# How much silicon does a platinum film consume? An inverse problem

**Lecturer:** A platinum film on silicon has been converted completely to PtSi. I have four readings, made up for this exercise and rounded as data are. From them you will infer the silicon consumed per unit of platinum, the silicide formed, the volume change and the three molar volumes.

| Reading | Value | Standard uncertainty |
|---|---|---|
| Pt thickness before reaction, $a$ | 30.0 nm | 0.3 nm |
| PtSi thickness after reaction, $b$ | 58.6 nm | 0.6 nm |
| Drop of the top surface, $d$ | 11.2 nm | 0.2 nm |
| Pt atoms per area, $N$ | 1.99 × 10¹⁷ cm⁻² | 3 × 10¹⁵ cm⁻² |

The drop is measured against a fixed mark in the silicon and counted positive downwards. The four errors are independent and have zero mean.

**Student:** The silicide is thicker than the platinum was. How can the surface drop?

**Lecturer:** Put height zero at the original silicon surface. The platinum surface starts at $a$ and ends, as silicide surface, at $a-d$. The lower face of the silicide lies at $-q$, where $q$ is the depth of silicon consumed. The silicide fills the space between, so

$$b=(a-d)+q,\qquad q=b+d-a .$$

The readings give $q$ = 39.8 nm. The silicide surface stands 18.8 nm above the old silicon surface, and the rest of the silicide lies below it.

## From thicknesses to volumes

**Student:** That is geometry. Where does the chemistry come in?

**Lecturer:** In the balance of moles. For the reaction

$$\mathrm{M}+x\,\mathrm{Si}\rightarrow \mathrm{MSi}_x ,$$

let $V_\mathrm{M}$ and $V_\mathrm{Si}$ be the volumes per mole of atoms, and $V_\mathrm{c}$ the volume per mole of formula units MSi$_x$. Take $n$ moles of metal on an area $A$. The premises are that all the metal reacts, no atoms are lost, the layers are flat and free of voids, and the area stays the same. Then

$$a=\frac{nV_\mathrm{M}}{A},\qquad q=\frac{nxV_\mathrm{Si}}{A},\qquad b=\frac{nV_\mathrm{c}}{A}.$$

Dividing by the first equation removes $n/A$:

$$r\equiv\frac{q}{a}=\frac{xV_\mathrm{Si}}{V_\mathrm{M}},\qquad s\equiv\frac{b}{a}=\frac{V_\mathrm{c}}{V_\mathrm{M}} .$$

So unit thickness of metal consumes $r$ of silicon and yields $s$ of silicide. The readings give $r$ = 1.33 and $s$ = 1.95.

**Student:** With $s$ above one, I would call that an expansion.

**Lecturer:** Relative to the metal alone, yes. The reaction has two starting materials, though, and the volume change compares the product with both:

$$\varphi=\frac{V_\mathrm{c}}{V_\mathrm{M}+xV_\mathrm{Si}}-1=\frac{s}{1+r}-1 .$$

Insert $s=b/a$ and $1+r=(b+d)/a$. The platinum thickness cancels:

$$\varphi=\frac{b}{b+d}-1=-\frac{d}{b+d}.$$

A positive drop therefore means a contraction. Here $\varphi$ = −16.0 %.

**Student:** Shouldn't part of that contraction go sideways?

**Lecturer:** The premise of a fixed area sends all of it into the thickness. It also settles what $V_\mathrm{c}$ means: the volume per mole of the silicide layer as it stands, including any strain it carries.

## Absolute molar volumes

**Student:** Ratios don't tell me a single molar volume.

**Lecturer:** The atom count does. The moles of platinum per area are $n/A=N/N_\mathrm{A}$, with $N_\mathrm{A}$ the Avogadro constant. Hence

$$V_\mathrm{M}=\frac{N_\mathrm{A}a}{N},\qquad xV_\mathrm{Si}=\frac{N_\mathrm{A}(b+d-a)}{N},\qquad V_\mathrm{c}=\frac{N_\mathrm{A}b}{N}.$$

For PtSi, $x=1$. The exercise's data then give 9.08 cm³/mol for platinum, 12.0 cm³/mol for silicon and 17.7 cm³/mol for PtSi.

**Student:** You put in $x=1$ by hand. Don't the data prove it?

**Lecturer:** They don't. Look at the middle equation: $x$ and $V_\mathrm{Si}$ enter as a product. With $x=1/2$, the same readings would be fitted equally well by a silicon volume of 24.1 cm³/mol. The composition is a premise here. An independent value of $V_\mathrm{Si}$ would let you infer it, and so would a count of the silicon atoms in the silicide.

## How the errors carry through

**Student:** Fine. Now the uncertainties. I take those of $r$ and $s$ and combine them in quadrature to get that of $\varphi$.

**Lecturer:** Let's first find them. Small errors $\delta a$, $\delta b$, $\delta d$ in the readings produce, to first order,

$$\delta s=\frac{\delta b-s\,\delta a}{a},\qquad \delta r=\frac{\delta b+\delta d-(1+r)\,\delta a}{a}.$$

Square these and average. The cross terms between different readings vanish, because the errors are independent with zero mean. With $u$ for a standard uncertainty,

$$u_s^2=\frac{u_b^2+s^2u_a^2}{a^2},\qquad u_r^2=\frac{u_b^2+u_d^2+(1+r)^2u_a^2}{a^2}.$$

This gives $u_s$ = 0.028 and $u_r$ = 0.031.

**Student:** Why $1+r$ in the second one? I'd have expected $r$.

**Lecturer:** Because $a$ enters $r=(b+d-a)/a$ twice. Raising $a$ lowers the numerator and raises the denominator, and both lower $r$. The factor $r$ would belong to a $q$ measured independently of $a$.

**Student:** Then my quadrature for $\varphi$ gives 1.7 percentage points.

**Lecturer:** Quadrature needs independent errors, and yours aren't. Both $\delta s$ and $\delta r$ contain $\delta a$ and $\delta b$. Multiply them and average:

$$\mathrm{cov}(s,r)=\frac{u_b^2+s(1+r)u_a^2}{a^2}.$$

The correlation coefficient, $\mathrm{cov}(s,r)/(u_su_r)$, is 0.973. Now differentiate $\varphi=s/(1+r)-1$:

$$\delta\varphi=\frac{\delta s}{1+r}-\frac{s\,\delta r}{(1+r)^2}.$$

Squaring this produces the cross term $-2s\,\mathrm{cov}(s,r)/(1+r)^3$. It is negative, so leaving it out overstates the uncertainty.

**Student:** Must I carry covariances through every time?

**Lecturer:** You can avoid them by returning to the readings. From $\varphi=-d/(b+d)$,

$$\frac{\partial\varphi}{\partial b}=\frac{d}{(b+d)^2},\qquad \frac{\partial\varphi}{\partial d}=-\frac{b}{(b+d)^2},$$

and since $b$ and $d$ are independent,

$$u_\varphi=\frac{\sqrt{d^2u_b^2+b^2u_d^2}}{(b+d)^2}.$$

The covariance route leads to this same expression. The result is 0.28 percentage points, smaller than your value by a factor of 6.0.

**Student:** You kept first-order terms. How do I know that's enough here?

**Lecturer:** Move the readings by finite amounts. Shift $b$ up and down by $u_b$ and take half the difference of the two values of $\varphi$. Do the same with $d$ and $u_d$, and add the two half differences in quadrature. That gives 0.28 percentage points, in agreement with the first-order formula to within one part in a thousand.

**Student:** And the molar volumes?

**Lecturer:** Each is a length divided by $N$. Relative uncertainties of independent factors add in quadrature, so

$$\left(\frac{u(V_\mathrm{M})}{V_\mathrm{M}}\right)^2=\frac{u_a^2}{a^2}+\frac{u_N^2}{N^2},\qquad
\left(\frac{u(V_\mathrm{c})}{V_\mathrm{c}}\right)^2=\frac{u_b^2}{b^2}+\frac{u_N^2}{N^2},$$

$$\left(\frac{u(V_\mathrm{Si})}{V_\mathrm{Si}}\right)^2=\frac{u_a^2+u_b^2+u_d^2}{q^2}+\frac{u_N^2}{N^2}.$$

The last line holds $x=1$ fixed. Collect the results:

| Inferred quantity | Value | Standard uncertainty |
|---|---|---|
| Si consumed per Pt thickness, $r$ | 1.33 | 0.031 |
| PtSi formed per Pt thickness, $s$ | 1.95 | 0.028 |
| Volume change, $\varphi$ (%) | −16.0 | 0.28 |
| $V_\mathrm{Pt}$ (cm³/mol) | 9.08 | 0.16 |
| $V_\mathrm{Si}$ (cm³/mol) | 12.0 | 0.28 |
| $V_\mathrm{PtSi}$ (cm³/mol) | 17.7 | 0.32 |

The three molar volumes share the error of $N$. It cancels when you divide one by another, which is why $N$ appears in neither $r$ nor $s$.

## Which reading to repeat

**Student:** Suppose I can take one of the thickness or height readings four times instead of once. Surely I pick the one with the largest uncertainty, the silicide thickness?

**Lecturer:** Test that. Assume the four repeats have independent errors, so their mean has half the uncertainty. For $\varphi$, repeating $b$ brings $u_\varphi$ to 0.25 percentage points, while repeating $d$ brings it to 0.18. Repeating $a$ changes nothing, since $a$ is absent from $\varphi$. The drop wins, although its own uncertainty is the smallest of the three.

**Student:** Because its derivative is larger?

**Lecturer:** Yes. The two derivatives have magnitudes in the ratio $b/d$, which is 5.23 here. The comparison that matters is $b\,u_d$ against $d\,u_b$, and the first is larger.

The plot below shows $u_\varphi$ when the uncertainty of one reading is reduced to a fraction $f$ of its tabulated value, with the measured values and the other uncertainties held fixed. The curve for the drop lies lowest at every reduction. Even a silicide thickness free of error would leave 0.24 percentage points, whereas a drop free of error would leave 0.14.

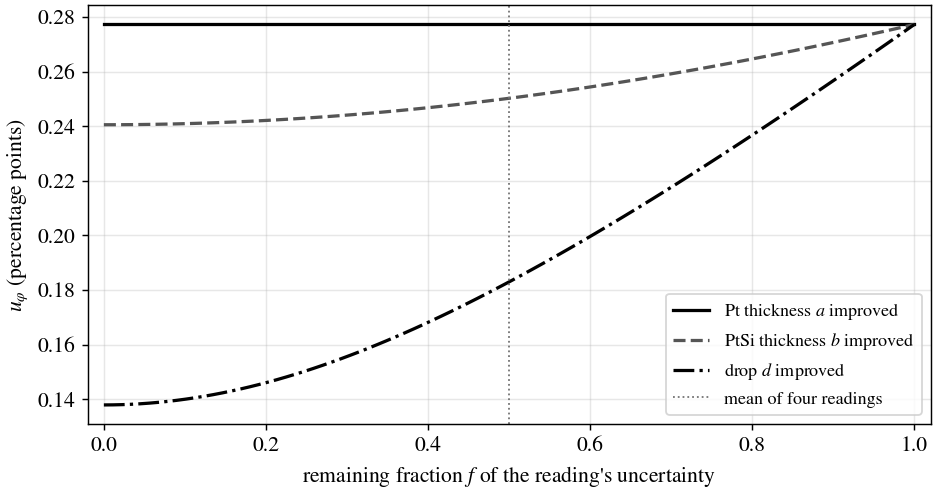

**Student:** Then I repeat the drop, whatever I'm after.

**Lecturer:** Not if you are after $r$. Repeating $d$ leaves $u_r$ at 0.0309, repeating $b$ gives 0.0262, and repeating $a$ gives 0.0241. There the platinum thickness is the reading to improve, because its error is multiplied by $1+r$.

## Using the inferred ratio

**Student:** Give me a case where I need $r$ rather than $\varphi$.

**Lecturer:** Let a contact allow at most $L$ = 20 nm of silicon to be consumed, a limit set for this exercise. With the same composition and molar volumes, $r$ doesn't depend on the film thickness. The thickest permitted platinum film is therefore

$$a_{\max}=\frac{L}{r},\qquad u(a_{\max})=\frac{L\,u_r}{r^2}.$$

That is 15.1 nm with a standard uncertainty of 0.36 nm. Fully converted, it yields $sL/r$ = 29.4 nm of PtSi.

**Student:** So I deposit exactly $a_{\max}$?

**Lecturer:** If the error of $r$ is symmetric about zero, that choice exceeds the limit with a probability of one half. To leave a margin of two standard uncertainties, deposit $a_{\max}-2u(a_{\max})$, which is 14.4 nm.